A plasma ends at a wall in three layers: a strongly charged sheath, a thin transition around the point where the ions reach the Bohm speed, and a nearly neutral presheath. Each has its own reduced equation, and a modeller has to decide where to hand over from one to the next.

Take a floating wall in argon at 1 mTorr, with cold ions, Boltzmann electrons at $T_e=3$ eV and no ionization. The reference is a numerical solution of Poisson's equation with ion friction at a constant mean free path $\lambda_i$. Its small parameter is $\delta=\lambda_D/\lambda_i=1.31\times10^{-3}$, where $\lambda_D$ is the Debye length. We write $\chi=-e\phi/kT_e$ for the scaled potential and $X$ for position in Debye lengths, counted towards the wall from the sonic point of the quasineutral solution.

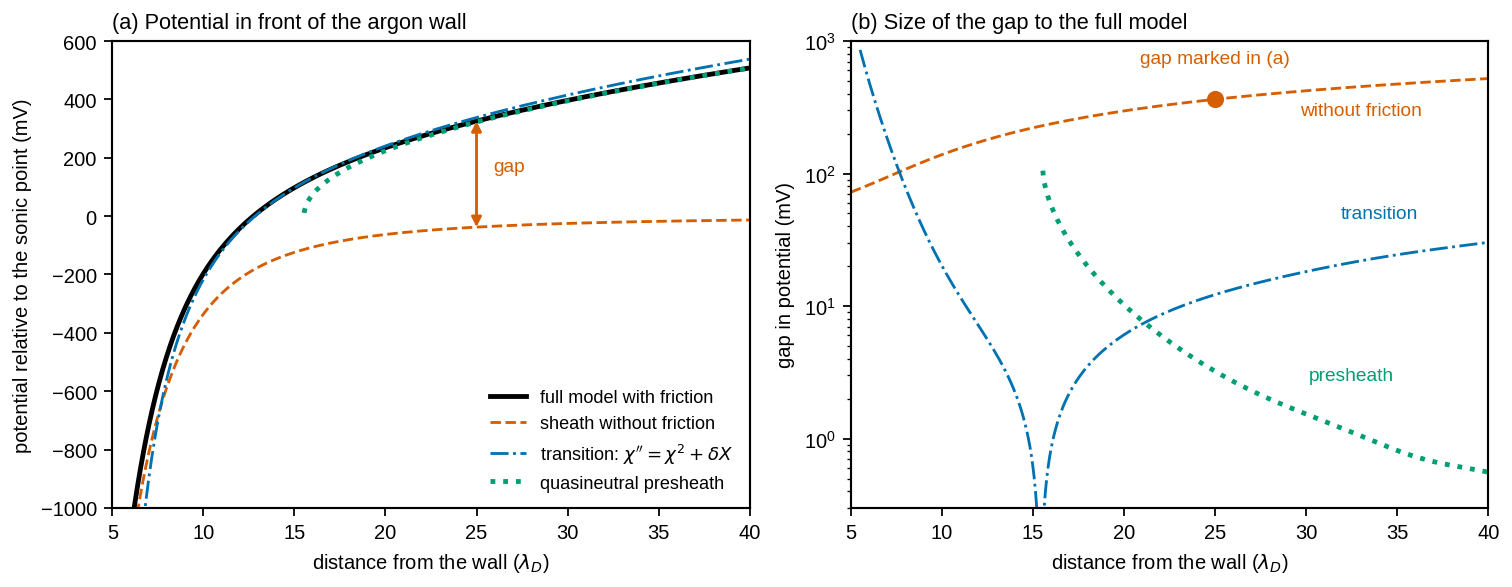

The three reductions discard different things. The frictionless sheath keeps the full space charge but lets the potential level off upstream. The transition equation keeps friction and space charge, but only to lowest order in $\chi$. The presheath keeps the full nonlinearity and friction, but sets the space charge to zero. It therefore ends at the sonic point, where the dotted curve in (a) turns vertical. The frictionless curve is fixed by the wall potential; the other two know nothing of the wall, and their sonic point has been placed where the full solution puts it.

In (b), the lowest curve at each distance names the best reduction. Follow this lower envelope outward from the wall: it changes owner twice. The narrow notch in the transition curve is only a change of sign, where its error passes from too negative to too positive.

The outer handover can be predicted. Let $\ell=-X$ be the distance upstream of the sonic point. Equating the ion and electron densities in the presheath gives, for small $\chi$,

$$\chi^2-\tfrac23\chi^3+\cdots=\delta\ell .$$

Well upstream, the transition equation reduces to $\chi^2=\delta\ell$. Without the cubic term it overestimates $|\chi|$ by about $\delta\ell/3$, an error that grows with distance. The presheath instead lacks the curvature $\chi''$. Inserting $\chi\simeq-\sqrt{\delta\ell}$ into $\chi''=\chi^2-\delta\ell$ and correcting once shows that it underestimates $|\chi|$ by about $1/(8\ell^2)$, an error that dies away. The two are equal when

$$\ell=\left(\frac{3}{8\delta}\right)^{1/3}\approx6.6 .$$

Add this to the distance at which the dotted curve begins in (a), and compare the sum with the blue–green crossing in (b). The estimate lands about one Debye length too far out, which is good agreement for two leading-order errors.

The inner handover is of another kind. Read the height of the orange–blue crossing in (b) and set it against that of the blue–green one: the best available error is more than ten times larger here. The same crossing in (a) lies near $-650$ mV, or $\chi\approx0.22$. For a frictionless sheath entered at the Bohm speed, the space charge expands as $\chi^2-\tfrac73\chi^3+\cdots$, so the first term dropped by the transition equation is already about half of the one it keeps. Yet friction has already pulled the full solution well away from the frictionless curve. At this pressure there is no stretch where $\chi$ is small and friction is negligible at once, and so no place where these two reductions can be joined accurately.

The choice then follows from the quantity wanted. For the steep potential drop next to the wall, use the frictionless sheath. For the field around the sonic point, where the presheath slope diverges, use the transition equation. For the slow potential rise into the plasma, use the presheath, whose error keeps falling to the edge of the plot. If one calculation must cross the inner handover, the full model earns its cost there.